# Alchemical potential and the integral over nuclear charge

The derivative of a molecule's energy with respect to a nuclear charge is the electrostatic potential at that nucleus. Its integral along a path of charges gives the energy difference between two molecules. We derive both statements and compare them with a two-site model of N₂ turning into CO, whose energy and density are found separately in closed form.

## The general statement

We use atomic units: lengths in bohr, energies in hartree and charges in units of the elementary charge. The nuclei are point charges $Z_A$ at fixed positions $\mathbf R_A$, and the $Z_A$ are continuous parameters. The electrons are nonrelativistic and their number $N$ is fixed. With kinetic energy $\hat T$ and electron repulsion $\hat W$, the electronic Hamiltonian is

$$\hat H=\hat T+\hat W+\sum_{i=1}^N v(\mathbf r_i),\qquad v(\mathbf r)=-\sum_A\frac{Z_A}{|\mathbf r-\mathbf R_A|}.$$

Its lowest eigenvalue is $E_{\rm el}$, and the total energy is $E=E_{\rm el}+\sum_{A<B}Z_AZ_B/R_{AB}$, where $R_{AB}$ is the distance between two nuclei.

Let the ground state be normalised and nondegenerate, with a number density $\rho$ that integrates to $N$. The Hellmann–Feynman theorem then gives $\partial E_{\rm el}/\partial Z_A=\langle\partial\hat H/\partial Z_A\rangle$. The theorem also holds when $\hat H$ is diagonalised in a subspace that does not depend on the charges. Since $\hat T$ and $\hat W$ contain no $Z_A$,

$$\Phi_A\equiv\frac{\partial E}{\partial Z_A}=-\int\frac{\rho(\mathbf r)}{|\mathbf r-\mathbf R_A|}\,d^3r+\sum_{B\ne A}\frac{Z_B}{R_{AB}}.\tag{1}$$

The **alchemical potential** $\Phi_A$ is therefore the electrostatic potential that the electrons and the other nuclei produce at nucleus $A$. Along a path $Z_A(s)$ on which these premises hold, the chain rule gives

$$E(s=1)-E(s=0)=\int_0^1 ds\sum_A\frac{dZ_A}{ds}\,\Phi_A(s).\tag{2}$$

Now scale all charges together, $Z_A\to\lambda Z_A$, so that $v\to\lambda v$. Write $\rho_\lambda$ for the ground-state density in the potential $\lambda v$. Where the premises hold, $dE_{\rm el}/d\lambda=\int\rho_\lambda v\,d^3r$. If they hold for all $\lambda$ between 0 and 1, then

$$E_{\rm el}(\lambda=1)=E_{\rm el}(\lambda=0)+\int_0^1 d\lambda\int\rho_\lambda(\mathbf r)\,v(\mathbf r)\,d^3r.\tag{3}$$

Here $v$ is the potential at full charge.

In unbounded space the first term, read as the bottom of the spectrum, is zero. Indeed $\hat T$ and $\hat W$ are nonnegative, and stretching a trial function by a factor $L$ scales their expectation values as $L^{-2}$ and $L^{-1}$. Where the scaled nuclei bind fewer than $N$ electrons, the Hunziker–van Winter–Zhislin theorem equates the bottom of the spectrum with the energy of the electrons that remain bound, and $\rho_\lambda$ is to be read as their density. With this convention (3) extends to unbounded space as **Wilson's formula**,

$$E_{\rm el}=\int_0^1 d\lambda\int\rho_\lambda\,v\,d^3r.\tag{4}$$

For a one-electron atom, $\langle1/r\rangle=\lambda Z$ gives $\int\rho_\lambda v\,d^3r=-\lambda Z^2$, and (4) returns the ground-state energy $-Z^2/2$.

## A two-site model

We take one orbital of fixed shape on each of two nuclei $A$ and $B$, a distance $R$ apart, so that the density responds to the charges by a transfer of electrons between the orbitals. Three premises define the model.

1. Each site holds an assumed number $m$ = 6 of frozen electrons. Two more electrons form a singlet in the orthonormal orbitals $|A\rangle$ and $|B\rangle$, so $N=2m+2$ = 14.
2. Every electron on site $i$ has the charge cloud $w_i(\mathbf r)=(\zeta^3/\pi)\,e^{-2\zeta|\mathbf r-\mathbf R_i|}$, and the overlap density of the two orbitals is set to zero. The exponent $\zeta$ does not depend on the nuclear charges.
3. The kinetic energy couples the orbitals by a matrix element $-t$, with $t>0$. The rest of the kinetic energy and the electron repulsion form a constant $E_c$. Neither $t$ nor $E_c$ depends on the charges or on the occupations.

The other assumed parameters are $R$ = 2 bohr, $\zeta$ = 1 bohr⁻¹ and $t$ = 0.3 hartree. All numbers below belong to this model.

With site populations $n_A+n_B=N$, the density is $\rho=n_Aw_A+n_Bw_B$. Summing over spherical shells gives the Coulomb integral of a cloud with its own nucleus and with the other one:

$$g_0=\int\frac{w_A\,d^3r}{|\mathbf r-\mathbf R_A|}=\zeta,\qquad g_1=\int\frac{w_A\,d^3r}{|\mathbf r-\mathbf R_B|}=\frac{1-(1+\zeta R)e^{-2\zeta R}}{R}.$$

The site energies $\varepsilon_i=\int w_i\,v\,d^3r$ are then

$$\varepsilon_A=-Z_Ag_0-Z_Bg_1,\qquad\varepsilon_B=-Z_Bg_0-Z_Ag_1.$$

Introduce $\sigma=g_0+g_1$ and $\kappa=g_0-g_1$, and write the charges as

$$Z_A=\bar Z-\delta,\qquad Z_B=\bar Z+\delta.$$

Then $\varepsilon_A=-\bar Z\sigma+\kappa\delta$ and $\varepsilon_B=-\bar Z\sigma-\kappa\delta$. At $\bar Z=7$, the value $\delta=0$ stands for N₂ and $\delta=1$ for CO, with carbon on $A$ and oxygen on $B$. The assumed parameters give $\sigma$ = 1.473 hartree and $\kappa$ = 0.5275 hartree.

### Energy and density

Both mobile electrons occupy the lower eigenvector of

$$h=\begin{pmatrix}\varepsilon_A&-t\\-t&\varepsilon_B\end{pmatrix}.$$

Its eigenvalue is $-\bar Z\sigma-\Omega$, with $\Omega=\sqrt{t^2+\kappa^2\delta^2}$. The frozen electrons add $m(\varepsilon_A+\varepsilon_B)=-2m\bar Z\sigma$, so

$$E_{\rm el}=E_c-N\bar Z\sigma-2\Omega,\qquad E=E_{\rm el}+\frac{Z_AZ_B}{R}.\tag{5}$$

The eigenvector is proportional to $(t,\ \Omega+\kappa\delta)$, whose squared norm is $2\Omega(\Omega+\kappa\delta)$. Its weights on $A$ and $B$ are $\tfrac12(1\mp\kappa\delta/\Omega)$, and the populations are

$$n_A=\frac N2-q,\qquad n_B=\frac N2+q,\qquad q=\frac{\kappa\delta}{\Omega}.\tag{6}$$

The quantity $q$ is the number of electrons transferred from $A$ to $B$.

## The derivative equals the potential

**From the energy.** At fixed $Z_B$, the derivative is $\partial/\partial Z_A=\tfrac12(\partial/\partial\bar Z-\partial/\partial\delta)$. Applied to (5), it gives

$$\frac{\partial E}{\partial Z_A}=-\frac{N\sigma}{2}+\frac{\kappa^2\delta}{\Omega}+\frac{Z_B}{R}.$$

**From the density.** The right side of (1), evaluated with the populations (6), is

$$\Phi_A=-n_Ag_0-n_Bg_1+\frac{Z_B}{R}=-\frac{N\sigma}{2}+\kappa q+\frac{Z_B}{R}.\tag{7}$$

The two expressions coincide because $q=\kappa\delta/\Omega$. Exchanging the sites gives

$$\Phi_B=-\frac{N\sigma}{2}-\kappa q+\frac{Z_A}{R}.\tag{8}$$

For the model CO, (7) gives $\Phi_A$ = -5.84918 hartree per unit charge. A central difference of $E$, with $h$ diagonalised numerically and $Z_A$ changed by ±0.001, gives -5.84918.

The density changes with $Z_A$, yet (7) contains no derivative of $q$. To see why, treat $q$ as a variational parameter. A trial orbital with amplitudes $\sqrt{(1\mp q)/2}$ has the energy

$$\mathcal E(q)=E_c-N\bar Z\sigma-2\kappa\delta\,q-2t\sqrt{1-q^2}.\tag{9}$$

The condition $\partial\mathcal E/\partial q=0$ reproduces (6). The contribution $(\partial\mathcal E/\partial q)(\partial q/\partial Z_A)$ of the density response therefore vanishes in the ground state.

## From N₂ to CO

Hold $\bar Z=7$ and let $\delta$ run from 0 to 1. Since $dZ_A/d\delta=-1$ and $dZ_B/d\delta=1$, the integrand of (2) is

$$\Phi_B-\Phi_A=-2\kappa q-\frac{2\delta}{R}.$$

With $d\Omega/d\delta=\kappa q$, the integral is elementary:

$$E_{\rm CO}-E_{\rm N_2}=\int_0^1(\Phi_B-\Phi_A)\,d\delta=-2\left(\sqrt{t^2+\kappa^2}-t\right)-\frac1R.\tag{10}$$

Subtracting the two energies (5) gives the same result, because $Z_AZ_B$ falls from 49 to 48. The table follows the path, with potentials in hartree per unit charge and energies in hartree.

| $\delta$ | $q$ | $\Phi_A$ | $\Phi_B$ | $E(\delta)-E(0)$ |
|---|---|---|---|---|
| 0 | 0 | -6.8077 | -6.8077 | 0 |
| 1/4 | 0.4024 | -6.4704 | -7.1449 | -0.0867 |
| 1/2 | 0.6603 | -6.2094 | -7.4060 | -0.3239 |
| 3/4 | 0.7968 | -6.0124 | -7.6030 | -0.6742 |
| 1 | 0.8692 | -5.8492 | -7.7662 | -1.1136 |

Numerical quadrature of $\Phi_B-\Phi_A$ gives -1.1136 hartree. The electronic part is $\Delta E_{\rm el}$ = -0.6136 hartree, and the nuclear repulsion contributes -0.5000 hartree.

**The first order vanishes.** At $\delta=0$ the two potentials are equal, so the path starts with zero slope. This carries over to the general Hamiltonian: a nondegenerate ground state of a homonuclear diatomic has an inversion-symmetric density, and (1) gives $\Phi_A=\Phi_B$.

**The end-point slopes bound the change.** The electronic energy is a minimum over states of expectation values linear in $\delta$, so it is concave in $\delta$, in the model and in general. Its change over the path lies between its final and initial slopes. In the model this reads $-2\kappa q(1)\le\Delta E_{\rm el}\le0$, and the lower bound is -0.9170 hartree.

**The integral reaches beyond the Taylor series.** Expanding (5) about N₂ gives

$$E_{\rm el}(\delta)-E_{\rm el}(0)=-\frac{\kappa^2}{t}\,\delta^2+\frac{\kappa^4}{4t^3}\,\delta^4-\dots$$

The branch points of $\Omega$ at $\delta=\pm it/\kappa$ set the radius of convergence to $t/\kappa$ = 0.569. For the assumed parameters this is less than 1, so the series diverges at CO. Its second-order term alone gives -0.9274 hartree. The integrand of (10) is smooth on the real axis for every $t>0$, so the integral holds whether or not the series converges.

The plot below compares the integral of $-2\kappa q$, which is the model's exact change of electronic energy from N₂ ($\delta=0$) to CO ($\delta=1$), with the series cut after $\delta^2$, $\delta^4$ and $\delta^6$, for $t$ = 0.3 hartree and $\kappa$ = 0.5275 hartree. The truncated series follow the exact curve at small $\delta$, but beyond the marked radius $t/\kappa$ = 0.569 they move away from it on alternating sides. At CO each added term makes the error larger.

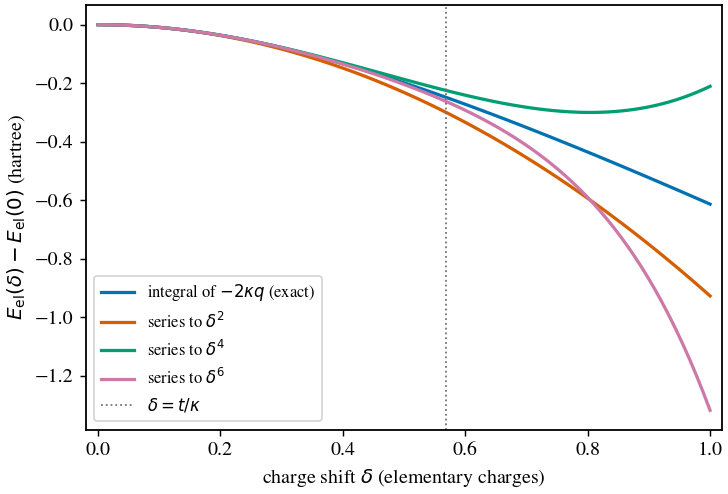

## Wilson's integral in the model

Scaling both charges replaces $\bar Z$ by $\lambda\bar Z$ and $\delta$ by $\lambda\delta$. The transfer becomes

$$q_\lambda=\frac{\lambda\kappa\delta}{\sqrt{t^2+\lambda^2\kappa^2\delta^2}}.$$

The integrand of (3) combines the populations at $\lambda$ with the site energies at full charge:

$$\int\rho_\lambda v\,d^3r=\left(\frac N2-q_\lambda\right)\varepsilon_A+\left(\frac N2+q_\lambda\right)\varepsilon_B=-N\bar Z\sigma-2\kappa\delta\,q_\lambda.$$

Integration over $\lambda$ gives

$$J\equiv\int_0^1d\lambda\int\rho_\lambda v\,d^3r=-N\bar Z\sigma-2(\Omega-t).\tag{11}$$

At zero nuclear charge, (5) gives $E_{\rm el}(\lambda=0)=E_c-2t$. Adding this to $J$ restores $E_{\rm el}$ of (5), which confirms (3). The stretching argument that removed this constant in (4) does not apply to orbitals of fixed size, so in a fixed basis the form to use is (3).

| Quantity (hartree) | Model N₂ | Model CO |
|---|---|---|
| $J$ from the densities | -144.3076 | -144.9212 |
| $E_{\rm el}(\lambda=1)-E_{\rm el}(\lambda=0)$ by diagonalisation | -144.3076 | -144.9212 |
| $\int\rho_1v\,d^3r$ at full charge | -144.3076 | -145.2246 |

The two molecules share $N$, $R$ and the orbitals, so they share the state at $\lambda=0$. The constant cancels in the difference, and $J_{\rm CO}-J_{\rm N_2}$ = -0.6136 hartree equals $\Delta E_{\rm el}$ from the direct path.

For N₂ the transfer $q_\lambda$ is zero at every $\lambda$, and $J$ equals the attraction energy at full charge. For CO the two differ by

$$J-\int\rho_1v\,d^3r=2t\left(1-\frac t\Omega\right),$$

which is 0.3034 hartree. By (9), this is the rise of the hopping energy from $-2t$ to $-2t\sqrt{1-q^2}=-2t^2/\Omega$. The integral over $\lambda$ thus recovers the kinetic cost of polarising the bond from the densities along the path.

## Adding repulsion within the pair

Now change premise 3 by charging an extra energy $U$ when both mobile electrons occupy the same orbital. Take as basis the singlet with one electron on each site, the state with both on $A$, and the state with both on $B$. With $D=2\kappa\delta$ and energies measured from $E_c-N\bar Z\sigma$, the Hamiltonian is

$$\begin{pmatrix}0&-\sqrt2\,t&-\sqrt2\,t\\-\sqrt2\,t&U+D&0\\-\sqrt2\,t&0&U-D\end{pmatrix}.$$

Its eigenvalues solve $\eta\,[(U-\eta)^2-D^2]+4t^2(U-\eta)=0$. With $S=\sqrt{U^2+3D^2+12t^2}$, the lowest root is

$$\eta=\frac23\left[U-S\cos\left(\frac13\arccos\frac{U(U^2-9D^2+18t^2)}{S^3}\right)\right],$$

and it replaces $-2\Omega$ in (5). The eigenvector is proportional to $(1,b_A,b_B)$, where

$$b_A=\frac{\sqrt2\,t}{U+D-\eta},\qquad b_B=\frac{\sqrt2\,t}{U-D-\eta},$$

so the transfer is

$$q=\frac{b_B^2-b_A^2}{1+b_A^2+b_B^2}.$$

The first row of the eigenvalue equation reads $\eta=-\sqrt2\,t\,(b_A+b_B)$. Differentiating it gives

$$d\eta=b_A^2\,(dD-d\eta)-b_B^2\,(dD+d\eta),$$

and hence $d\eta/dD=-q$. Therefore $\partial E_{\rm el}/\partial\delta=-2\kappa q$, as before. The dependence on $\bar Z$ is unchanged, so (7) and (8) hold with the correlated $q$.

For an assumed $U$ = 0.5 hartree, the transfer in the model CO drops from 0.8692 to 0.7314. Quadrature of $-2\kappa q$ from $\delta=0$ to 1 gives $\Delta E_{\rm el}$ = -0.4027 hartree, and the difference of the lowest eigenvalues at the two ends gives -0.4027 hartree. The repulsion changes both the density and the energy, while (1) and (2) continue to connect them.